\section*{Propagation of coordinate errors to bond lengths and angles}

A structure refinement returns atomic coordinates and their covariance matrix. Bond lengths and angles are functions of the coordinates, so their uncertainties follow from that matrix. This tutorial derives the propagation law twice: first by averaging the linearised change of a length or angle, then by finding the most probable distortion that produces a given change. After setting out what each route assumes, it applies the law to the apical and equatorial Ti--O bonds of anatase TiO$_2$.

\subsection*{1. Conventions and result}

Let $\mathbf p$ be the column of independent positional parameters, $\mathbf p_0$ its true value and $\delta\mathbf p=\mathbf p-\mathbf p_0$ its error. Angle brackets denote the mean over repeated determinations. The errors have zero mean and the covariance matrix
\begin{equation}
V=\langle\delta\mathbf p\,\delta\mathbf p^{T}\rangle .
\end{equation}
The lattice constants are treated as free of error, so each Cartesian position $\mathbf r$ is a linear function of $\mathbf p$ plus a constant. In a tetragonal cell the fractional coordinates $(x,y,z)$ give $\mathbf r=(ax,ay,cz)$. A coordinate fixed by symmetry does not appear in $\mathbf p$, and symmetry-equivalent atoms share their parameters.

Let $g(\mathbf p)$ be a distance or an angle, $\sigma(g)$ its standard uncertainty, and $J$ the row of derivatives $\partial g/\partial p_i$ at $\mathbf p_0$. The propagation law is
\begin{equation}\label{eq:law}
\sigma^2(g)=JVJ^{T}.
\end{equation}
It holds to leading order in the errors. This means that we write $\delta\mathbf p=\epsilon\boldsymbol\xi$, keep the distribution of $\boldsymbol\xi$ fixed, and retain the lowest power of $\epsilon$ as $\epsilon\to0$.

The error of atom A is called isotropic when $\langle\delta\mathbf r_A\,\delta\mathbf r_A^{T}\rangle=s_A^2\mathbf 1$, with $\mathbf 1$ the unit matrix. Thus $s_A$ is the uncertainty of one Cartesian component of the atom's mean position, and the root-mean-square length of the error vector is $\sqrt3\,s_A$. In a tetragonal cell isotropy requires $a\sigma(x)=a\sigma(y)=c\sigma(z)=s_A$.

Take three atoms with nonzero separations $d_{AB}$, $d_{BC}$, $d_{AC}$, and let $\theta$ be the angle ABC at the vertex B, in radians, with $0<\theta<\pi$. For independent isotropic errors we shall find
\begin{equation}\label{eq:bond}
\sigma^2(d_{AB})=s_A^2+s_B^2,
\end{equation}
\begin{equation}\label{eq:angle}
\sigma^2(\theta)=\frac{s_A^2}{d_{AB}^2}+\frac{s_C^2}{d_{BC}^2}+\frac{s_B^2\,d_{AC}^2}{d_{AB}^2\,d_{BC}^2}.
\end{equation}
If A$'$ is the image of A in an inversion centre, the two errors are not independent, and an isotropic error of A gives
\begin{equation}\label{eq:inv}
\sigma(d_{AA'})=2s_A
\end{equation}
in place of the $\sqrt2\,s_A$ of two independent atoms with equal uncertainties.

\subsection*{2. First route: linearise, then average}

\paragraph{The general law.}
Because $g$ is differentiable at $\mathbf p_0$, for each fixed $\boldsymbol\xi$
\begin{equation}
\lim_{\epsilon\to0}\frac{g(\mathbf p_0+\epsilon\boldsymbol\xi)-g(\mathbf p_0)}{\epsilon}=J\boldsymbol\xi .
\end{equation}
To average this limit we need a bound $|g(\mathbf p)-g(\mathbf p_0)|\le K|\delta\mathbf p|$ with a constant $K$. A distance obeys such a bound by the triangle inequality. An angle obeys one because it is differentiable at $\mathbf p_0$ and confined between $0$ and $\pi$. The quotient above is therefore bounded by $K|\boldsymbol\xi|$, which has a finite mean square, and the dominated convergence theorem lets us take the limit inside the first and second moments.

To leading order, then, $\delta g=J\,\delta\mathbf p$. Its mean is zero, and its mean square is
\begin{equation}
\langle\delta g^2\rangle=\sum_{i,j}J_iJ_j\langle\delta p_i\,\delta p_j\rangle=JVJ^{T},
\end{equation}
which is Eq.~\eqref{eq:law}. The same average for two quantities with derivative rows $J_1$ and $J_2$ gives their covariance, $J_1VJ_2^{T}$.

\paragraph{Bond length.}
Define the unit vectors $\mathbf e_A=(\mathbf r_A-\mathbf r_B)/d_{AB}$ and $\mathbf e_C=(\mathbf r_C-\mathbf r_B)/d_{BC}$, both pointing away from B. Differentiating $d_{AB}^2=|\mathbf r_A-\mathbf r_B|^2$ gives
\begin{equation}\label{eq:dd}
\delta d_{AB}=\mathbf e_A\cdot(\delta\mathbf r_A-\delta\mathbf r_B).
\end{equation}
Displacements perpendicular to the bond drop out at this order. With the Cartesian blocks $V_{AB}=\langle\delta\mathbf r_A\,\delta\mathbf r_B^{T}\rangle$, the mean square is
\begin{equation}\label{eq:blocks}
\sigma^2(d_{AB})=\mathbf e_A^{T}\left(V_{AA}+V_{BB}-V_{AB}-V_{BA}\right)\mathbf e_A .
\end{equation}
For independent isotropic errors the mixed blocks vanish and the bracket is $(s_A^2+s_B^2)\mathbf 1$, which proves Eq.~\eqref{eq:bond}.

\paragraph{Bond across an inversion centre.}
Let B be the image A$'$. The centre is fixed in the cell, so $\delta\mathbf r_B=-\delta\mathbf r_A$. Then $V_{BB}=V_{AA}$ and $V_{AB}=V_{BA}=-V_{AA}$, and Eq.~\eqref{eq:blocks} becomes
\begin{equation}\label{eq:invgen}
\sigma^2(d_{AA'})=4\,\mathbf e_A^{T}V_{AA}\,\mathbf e_A .
\end{equation}
Setting $V_{AA}=s_A^2\mathbf 1$ proves Eq.~\eqref{eq:inv}. The two ends move by equal and opposite amounts, so their contributions add before they are squared.

\paragraph{Bond angle.}
Start from $\cos\theta=\mathbf e_A\cdot\mathbf e_C$. A unit vector changes by the transverse part of the relative displacement, divided by the bond length:
\begin{equation}
\delta\mathbf e_A=\frac{(\mathbf 1-\mathbf e_A\mathbf e_A^{T})(\delta\mathbf r_A-\delta\mathbf r_B)}{d_{AB}},
\end{equation}
and likewise for $\mathbf e_C$. Introduce
\begin{equation}
\mathbf m_A=\frac{\mathbf e_C-\mathbf e_A\cos\theta}{\sin\theta},\qquad
\mathbf m_C=\frac{\mathbf e_A-\mathbf e_C\cos\theta}{\sin\theta}.
\end{equation}
These are unit vectors in the plane ABC, each perpendicular to its own bond and pointing towards the other bond. Multiplying out gives $\mathbf m_A\cdot\mathbf m_C=-\cos\theta$. Substitution into $-\sin\theta\,\delta\theta=\mathbf e_C\cdot\delta\mathbf e_A+\mathbf e_A\cdot\delta\mathbf e_C$ yields
\begin{equation}
\delta\theta=-\frac{\mathbf m_A\cdot\delta\mathbf r_A}{d_{AB}}-\frac{\mathbf m_C\cdot\delta\mathbf r_C}{d_{BC}}
+\left(\frac{\mathbf m_A}{d_{AB}}+\frac{\mathbf m_C}{d_{BC}}\right)\cdot\delta\mathbf r_B .
\end{equation}
For independent isotropic errors, each atom contributes its $s^2$ times the squared length of its coefficient vector. The end atoms give $s_A^2/d_{AB}^2$ and $s_C^2/d_{BC}^2$. For the vertex, the law of cosines gives
\begin{equation}
\left|\frac{\mathbf m_A}{d_{AB}}+\frac{\mathbf m_C}{d_{BC}}\right|^2
=\frac{d_{AB}^2+d_{BC}^2-2d_{AB}d_{BC}\cos\theta}{d_{AB}^2\,d_{BC}^2}
=\frac{d_{AC}^2}{d_{AB}^2\,d_{BC}^2}.
\end{equation}
The sum of the three contributions is Eq.~\eqref{eq:angle}.

\paragraph{Two bonds that share an atom.}
Equation~\eqref{eq:dd} and its counterpart for $d_{BC}$ both contain $\delta\mathbf r_B$. Even with independent isotropic errors the two lengths therefore have the covariance $s_B^2\cos\theta$, and
\begin{equation}\label{eq:diff}
\sigma^2(d_{AB}-d_{BC})=s_A^2+s_C^2+2s_B^2(1-\cos\theta).
\end{equation}

\subsection*{3. Second route: find the most probable distortion}

\paragraph{From a minimum to a width.}
Now take the errors to be Gaussian, with $V$ invertible and $J\ne0$. Their probability density is proportional to $e^{-Q/2}$, where
\begin{equation}
Q=\delta\mathbf p^{T}V^{-1}\delta\mathbf p
\end{equation}
will be called the cost of the distortion. The density $P(t)$ of the change $t=g(\mathbf p)-g(\mathbf p_0)$ is the integral of this density, weighted by $1/|\nabla g|$, over the surface in parameter space on which $t$ has the given value.

As $\epsilon\to0$ at fixed $t/\epsilon$, the integrand concentrates around the point of the surface with the lowest cost, $Q_{\min}(t)$. By Laplace's method, the integration along the surface supplies a factor that becomes independent of $t/\epsilon$, because the surface flattens on the scale of the errors and the Gaussian has the same widths along parallel planes. Hence $P(t)\propto e^{-Q_{\min}(t)/2}$ in the limit. If the minimum cost is quadratic in $t$, the distribution of $g$ is Gaussian and its variance can be read from
\begin{equation}\label{eq:read}
Q_{\min}(t)=\frac{t^2}{\sigma^2(g)} .
\end{equation}

\paragraph{The general law.}
At the constrained minimum, the Lagrange condition makes $V^{-1}\delta\mathbf p$ parallel to the gradient of $g$. To leading order this gives $\delta\mathbf p=\lambda VJ^{T}$, with a multiplier $\lambda$. The constraint fixes $\lambda$ through $t=\lambda JVJ^{T}$, so
\begin{equation}
Q_{\min}=\lambda^2JVJ^{T}=\frac{t^2}{JVJ^{T}}.
\end{equation}
Comparison with Eq.~\eqref{eq:read} gives Eq.~\eqref{eq:law}. For the three special cases we now find the minimum directly by geometry, without the derivative vectors of the first route.

\paragraph{A rule for sharing a change.}
For independent isotropic errors the cost is a sum over atoms, $Q=\sum_i|\delta\mathbf r_i|^2/s_i^2$. Suppose a total $t$ is split into shares $t_i$ that cost $t_i^2/w_i^2$ each. The Cauchy--Schwarz inequality gives $t^2\le(\sum_iw_i^2)(\sum_it_i^2/w_i^2)$, with equality when $t_i$ is proportional to $w_i^2$. Therefore
\begin{equation}\label{eq:share}
\min_{\sum_i t_i=t}\;\sum_i\frac{t_i^2}{w_i^2}=\frac{t^2}{\sum_iw_i^2}.
\end{equation}

\paragraph{Bond length.}
By the triangle inequality, changing $d_{AB}$ by $t$ requires $|\delta\mathbf r_A|+|\delta\mathbf r_B|\ge|t|$. Equation~\eqref{eq:share} then gives $Q\ge t^2/(s_A^2+s_B^2)$. For $t>-d_{AB}$ the bound is reached by moving the atoms in opposite directions along the bond, through distances in the ratio $s_A^2:s_B^2$. Equation~\eqref{eq:read} gives Eq.~\eqref{eq:bond}.

\paragraph{Bond across an inversion centre.}
Put the origin at the centre, so that $d_{AA'}=2|\mathbf r_A|$. The image has no parameters of its own, and the cost is the single term $|\delta\mathbf r_A|^2/s_A^2$. A change $t$ takes A onto a sphere whose radius differs by $t/2$. The shortest such move is radial, so $Q_{\min}=t^2/(4s_A^2)$, which gives Eq.~\eqref{eq:inv}.

\paragraph{Bond angle.}
To leading order the change of angle is a sum $t=t_A+t_B+t_C$, each share being produced by one atom with the other two held fixed. We need the shortest move that produces each share.

The positions of A that give the angle $\theta+t_A$ form a cone with apex B and axis BC. The nearest point of that cone lies at the distance $d_{AB}|\sin t_A|$ from A. For a small share the cost is $d_{AB}^2t_A^2/s_A^2$, so $w_A=s_A/d_{AB}$. In the same way $w_C=s_C/d_{BC}$.

The positions of B that give a fixed angle form a surface of revolution about the line AC, so the shortest move lies in the plane ABC. In that plane take coordinates $(X,Y)$ with the origin at the midpoint of AC, the $X$ axis along AC, and $Y>0$ at B. By the inscribed-angle theorem, the points at which AC subtends $\theta$ lie on a circular arc with radius $R$ and centre $(0,k)$, where
\begin{equation}
R=\frac{d_{AC}}{2\sin\theta},\qquad k=\frac{d_{AC}}{2}\cot\theta,\qquad X^2+Y^2-2kY=\frac{d_{AC}^2}{4}.
\end{equation}
Raising the angle by $t_B$ shifts the centre by $\delta k=-Rt_B/\sin\theta$. The shortest step onto the new arc is along the radius. An outward step $n$ changes the left side of the arc's equation by $2Rn$, and the shift of the centre changes it by $-2Y\delta k$. The right side is fixed, so
\begin{equation}
n=\frac{Y\,\delta k}{R}=-\frac{Y\,t_B}{\sin\theta}=-\frac{d_{AB}\,d_{BC}}{d_{AC}}\,t_B .
\end{equation}
The last step equates two expressions for twice the area of the triangle, $Yd_{AC}=d_{AB}d_{BC}\sin\theta$. The cost $n^2/s_B^2$ identifies $w_B=s_Bd_{AC}/(d_{AB}d_{BC})$. Equations~\eqref{eq:share} and \eqref{eq:read} now give $\sigma^2(\theta)=w_A^2+w_C^2+w_B^2$, which is Eq.~\eqref{eq:angle}.

\paragraph{The next term for a bond.}
For two independent atoms with isotropic Gaussian errors, the surface integral can be done at finite error. The bond vector is Gaussian, with a mean of length $d$ and a variance $s^2=s_A^2+s_B^2$ per component. Integrating over its direction gives the density of its length $r\ge0$:
\begin{equation}
P(r)=\frac{r}{\sqrt{2\pi}\,sd}\left[e^{-(r-d)^2/2s^2}-e^{-(r+d)^2/2s^2}\right].
\end{equation}
Its moments are $\langle r^2\rangle=d^2+3s^2$ and
\begin{equation}
\langle r\rangle=\left(d+\frac{s^2}{d}\right)\mathrm{erf}\!\left(\frac{d}{\sqrt2\,s}\right)+\sqrt{\frac2\pi}\,s\,e^{-d^2/2s^2}.
\end{equation}
Apart from terms that fall exponentially with $d^2/2s^2$, the mean length exceeds $d$ by $s^2/d$, and the variance is
\begin{equation}\label{eq:next}
\langle r^2\rangle-\langle r\rangle^2=s^2\left(1-\frac{s^2}{d^2}\right).
\end{equation}
The relative correction to Eq.~\eqref{eq:bond} thus has the magnitude $s^2/d^2$.

\subsection*{4. What each route assumes}

\paragraph{Both routes} take errors of zero mean with a known covariance matrix, a cell free of error, and the limit of small errors. Both need $g$ to be smooth at the true structure, which is the reason for requiring nonzero distances and $0<\theta<\pi$. Equations~\eqref{eq:bond} and \eqref{eq:angle} add isotropy and the absence of correlation between atoms. Equation~\eqref{eq:inv} keeps isotropy and ties the two ends together by the inversion.

\paragraph{The first route} assumes finite second moments and leaves the shape of the distribution open. Uncorrelated errors suffice wherever independent ones were named. It does not invert $V$, so it accepts a singular covariance matrix, such as that of the Cartesian coordinates of an atom and its image. Its results are variances and covariances.

\paragraph{The second route} assumes Gaussian errors, an invertible $V$ and $J\ne0$. Symmetry constraints must therefore be removed first, by working with independent parameters. In return it gives the limiting distribution of $g$, so the interval $\pm\sigma(g)$ carries a probability of 68.3 per cent. In a linear least-squares fit with independent observations weighted by their inverse variances, $V$ is the inverse of the normal matrix, and $Q$ is the rise of $\chi^2$ for a displacement $\delta\mathbf p$ from the best fit. By Eq.~\eqref{eq:read}, $\sigma(g)$ is then the shift of $g$ that raises $\chi^2$ by one when the remaining freedom is refitted.

\subsection*{5. Apical and equatorial bonds in anatase}

\paragraph{Geometry.}
The compiled room-temperature lattice constants of bulk anatase, space group No.~141, are $a=3.7845$~\AA{} and $c=9.5143$~\AA{} (Horn 1972). We take a model structure in this cell, with Ti at $(0,0,0)$ and $(0,\tfrac12,\tfrac14)$, oxygen displaced by $(0,0,\pm u)$ from each Ti, and the body-centring translation $(\tfrac12,\tfrac12,\tfrac12)$. The value $u=0.21$ is assumed, so the lengths and angles below are those of the model.

The Ti atom at the origin has two apical neighbours at $(0,0,\pm u)$ and four equatorial neighbours at $(0,\pm\tfrac12,\tfrac14-u)$ and $(\pm\tfrac12,0,u-\tfrac14)$. With the height $h=c(\tfrac14-u)$ and the tilt $\varphi$ of an equatorial bond out of the plane $z=0$,
\begin{equation}
d_{\rm ap}=cu,\qquad d_{\rm eq}=\sqrt{\frac{a^2}{4}+h^2},\qquad \tan\varphi=\frac{2h}{a}.
\end{equation}
The tilt is 11.4 degrees. Label the atoms O1 at $(0,0,u)$, O2 at $(0,\tfrac12,\tfrac14-u)$ and O3 at $(0,-\tfrac12,\tfrac14-u)$. The angle O1--Ti--O2 is $\theta=\pi/2-\varphi$, and the angle O2--Ti--O3 is $\psi=\pi-2\varphi$.

Inversion through $(0,\tfrac14,\tfrac18)$ exchanges the two listed Ti atoms and exchanges O1 with O2. The segment O1--O2 is therefore an edge shared by two octahedra, and it crosses an inversion centre. Its length is
\begin{equation}
L=\sqrt{\frac{a^2}{4}+(d_{\rm ap}-h)^2}.
\end{equation}

\paragraph{Independent error model.}
First let every atom have three free coordinates, with independent isotropic errors of the assumed sizes $s_{\rm O}=0.2$~pm and $s_{\rm Ti}=0.05$~pm. Equation~\eqref{eq:bond} gives both Ti--O bonds the uncertainty $(s_{\rm O}^2+s_{\rm Ti}^2)^{1/2}$ and gives the edge $\sqrt2\,s_{\rm O}$. Equation~\eqref{eq:diff} applies to the difference $\Delta=d_{\rm ap}-d_{\rm eq}$. Equation~\eqref{eq:angle} applies to $\theta$ with $d_{AC}=L$ and to $\psi$ with $d_{AC}=a$. For Gaussian errors, Eq.~\eqref{eq:next} puts the correction to the variance of the equatorial bond at 1.1 parts per million.

\paragraph{Constrained error model.}
Now impose the symmetry. Ti is fixed, and $u$ is the single positional parameter. We assume $c\,\sigma(u)=s_{\rm O}$, so that oxygen has the same uncertainty along $c$ as before. Writing $\zeta=c\,\delta u$, so that $\delta h=-\zeta$, and differentiating the geometry gives
\begin{equation}\label{eq:sens}
\begin{aligned}
\delta d_{\rm ap}&=\zeta, & \delta d_{\rm eq}&=-\zeta\sin\varphi,\\
\delta\Delta&=\zeta\,(1+\sin\varphi), & \delta L&=2\zeta\,\frac{d_{\rm ap}-h}{L},\\
\delta\theta&=\frac{\zeta\cos\varphi}{d_{\rm eq}}, & \delta\psi&=\frac{2\zeta\cos\varphi}{d_{\rm eq}}.
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:law}, each uncertainty is $s_{\rm O}$ times the magnitude of the coefficient of $\zeta$. The two error models give the following values.

\begin{center}
\begin{tabular}{lrrr}
\hline
Quantity & Value & $\sigma$, independent & $\sigma$, constrained\\
\hline
$d_{\rm ap}$ (pm) & 199.80 & 0.206 & 0.200\\
$d_{\rm eq}$ (pm) & 193.01 & 0.206 & 0.039\\
$\Delta$ (pm) & 6.79 & 0.290 & 0.239\\
$L$ (pm) & 248.93 & 0.283 & 0.260\\
$\theta$ (degrees) & 78.63 & 0.085 & 0.058\\
$\psi$ (degrees) & 157.26 & 0.089 & 0.116\\
\hline
\end{tabular}
\end{center}

\paragraph{Consequences.}
In the constrained model the oxygen error lies along the apical bond, while its projection on an equatorial bond carries the factor $\sin\varphi=0.197$. The independent model gives the equatorial bond an uncertainty 5.2 times the constrained one. For $\psi$ it gives the smaller of the two uncertainties: under the constraint O2 and O3 move together, and their contributions add before squaring.

The oxygen parameter $u$ is varied in the figure, which shows the uncertainties of the two bonds and of their difference $\Delta$ at fixed lattice constants, with $s_{\rm O}=0.2$ pm and, in the independent model, $s_{\rm Ti}=0.05$ pm. The independent model gives both bonds 0.206 pm at every $u$, close to the constrained apical value. The constrained equatorial uncertainty $s_{\rm O}\sin\varphi$ instead falls to zero as $u\to\tfrac14$, where that bond is perpendicular to the oxygen error, and the constrained uncertainty of $\Delta$ then reduces to that of the apical bond.

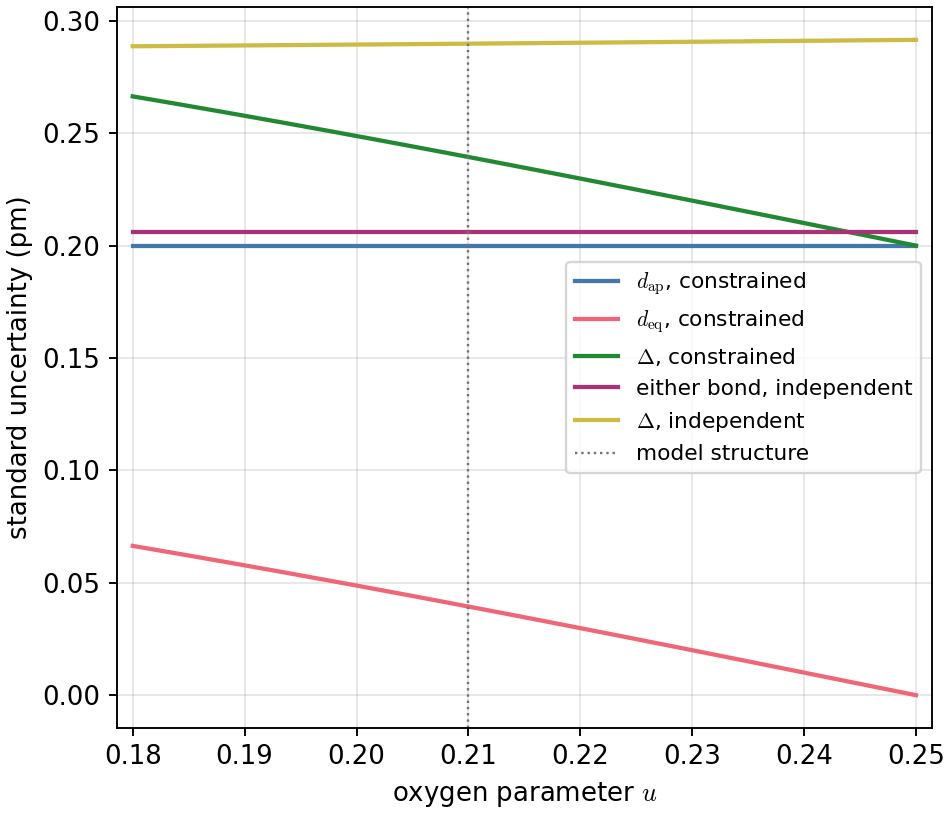

The shared edge separates the effect of correlation from that of anisotropy. Independent isotropic oxygen atoms give 0.283~pm. Imposing the inversion while keeping isotropy raises this to $2s_{\rm O}=0.400$~pm, by Eq.~\eqref{eq:inv}. Confining the error to the $c$ direction then multiplies it by the direction cosine $(d_{\rm ap}-h)/L$, by Eq.~\eqref{eq:invgen}, and gives 0.260~pm, in agreement with Eq.~\eqref{eq:sens}.

Finally, the constrained apical and equatorial lengths have the correlation coefficient $-1$, since one lengthens as the other shortens. Adding their uncertainties in quadrature would give 0.204~pm for $\Delta$, below the propagated 0.239~pm. For the two bonds of this model to differ by at least three standard uncertainties, the leading-order requirement on the oxygen coordinate is
\begin{equation}
c\,\sigma(u)\le\frac{\Delta}{3(1+\sin\varphi)}=1.89\ \mathrm{pm}.
\end{equation}